Volume-filling size of fractal powder after a filter pulse

Question

A cleaning pulse knocks the powder cake off an exhaust filter, and part of it is re-entrained as a cloud of open aggregates. At what aggregate radius R* does the cloud fill its volume? Predict the sign and size of the response of R* to each change below, made one at a time.

A. The pulse re-entrains twice as much powder.
B. Purge gas spreads the same powder over three times the volume.
C. The primary particles have twice the radius, at the same total mass.
D. The fractal dimension rises by 0.2.
E. The fractal dimension falls by 0.2.
F. The aggregates break to half their radius, at the same fractal dimension.

Model and conventions

A fraction f of a cake of mass M is spread uniformly over a volume V. With solid density ρ, the solid volume fraction is φ = fM/(ρV), and we take 0 < φ < 1.

The primaries are spheres of radius a. All aggregates have the same envelope radius R ≥ a and contain

k = (R/a)^Df

primaries each. The prefactor is 1 by convention, k is treated as continuous, and the fractal dimension Df is independent of size, with 1 ≤ Df < 3.

The envelope is the sphere of radius R around an aggregate. The envelope fraction φe is the sum of all envelope volumes divided by V, with no subtraction for overlaps. We define filling as φe = 1.

The filling radius

There are φ/(4πa³/3) primaries per unit volume, and 1/k times as many aggregates. Multiplying the aggregate number density by the envelope volume 4πR³/3 gives

φe = (φ/k)(R/a)³ = φ(R/a)^s, with s = 3 − Df.

Since s > 0, joining aggregates into larger ones raises φe at fixed φ. Setting φe = 1 gives

R*/a = φ^(−1/(3 − Df)).

It follows that φe = (R/R*)^s. The solid fraction inside one envelope is k(a/R)³ = (R/a)^(−s), which falls with size and equals φ at R*. The cloud therefore fills when each aggregate has become as dilute as the cloud itself.

Baseline

We assume a model powder with ρ = 2000 kg/m³, a = 10 nm, Df = 1.8 and R = 5 μm. We also assume M = 100 g, f = 0.2 and V = 0.1 m³. All numbers below belong to this model.

Then φ = 1.00 × 10⁻⁴ and s = 1.2, so R* = 21.5 μm, with 1.00 × 10⁶ primaries per aggregate at filling. At the assumed radius R, the envelope fraction is φe = 0.173.

Prediction by reasoning

Write L = ln(1/φ), which is 9.21 at the baseline. Then ln R* = ln a + L/s, and differentiation gives

d ln R* = d ln a − (1/s) d ln φ + (L/s²) dDf.

A. A growing aggregate reaches the solid fraction of a denser cloud sooner, so R* falls. Here 1/s is below 1, so R* stays above half its baseline value.

B. In a thinner cloud the aggregates must grow further, so R* rises. Because 1/s is below 1, the factor is less than 3.

C. The fixed mass keeps φ, and hence R*/a, unchanged. R* doubles.

D and E. With higher Df, the internal solid fraction falls more slowly with size, so R* rises. With lower Df, R* falls. The slope L/s² is 6.40, so a first-order estimate of ln R* predicts factors of 3.59 for D and 0.278 for E.

F. The formula for R* does not contain R, so R* is unchanged. Breakage lowers φe by the factor 2^(−s).

Calculation

Multiplying φ by q multiplies R* by q^(−1/s), with q = 2 in A and q = 1/3 in B. Changing Df by δ replaces L/s with L/(s − δ), which multiplies R* by exp[Lδ/(s(s − δ))].

The last column gives φe at R = 5 μm, or at half that radius in F.

Case | Factor on R* | R* (μm) | φe
Baseline | 1 | 21.5 | 0.173
A, double release | 0.561 | 12.1 | 0.347
B, triple volume | 2.50 | 53.8 | 0.0578
C, double a | 2 | 43.1 | 0.0754
D, Df = 2.0 | 4.64 | 100 | 0.0500
E, Df = 1.6 | 0.334 | 7.20 | 0.601
F, half R | 1 | 21.5 | 0.0754

The signs and bounds agree with the predictions. In both D and E the calculated factor exceeds the first-order estimate. The logarithms of the two differ by Lδ²/(s²(s − δ)), which is positive for either sign of δ. Among these changes, D gives the largest rise of R* and E the largest fall.

Two changes that cancel

Suppose a pulse doubles the release and also compacts the aggregates. R* is unchanged when (L − ln 2)/(s − δ) = L/s, that is, when

δ = s ln 2/L = 0.0903.

With a smaller rise in Df, the added powder dominates and the cloud fills at a smaller radius than the baseline. With a larger rise, compaction dominates and the filling radius increases.

The plot below shows R* against Df on a logarithmic scale, at a = 10 nm, for the baseline φ = 1.00 × 10⁻⁴ and for the solid fractions 2φ and φ/3 of cases A and B. All three curves bend upward, so the first-order estimate, which touches the baseline curve at Df = 1.8, falls below it on both sides. The curve for double release climbs back to the baseline radius of 21.5 μm at Df = 1.89, where the two changes cancel.

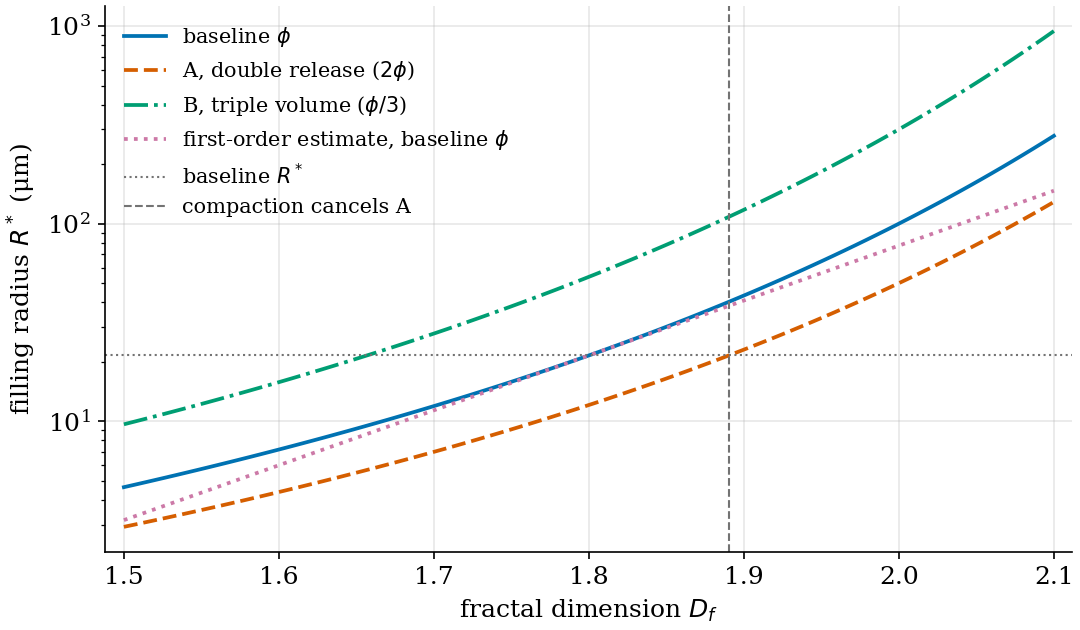

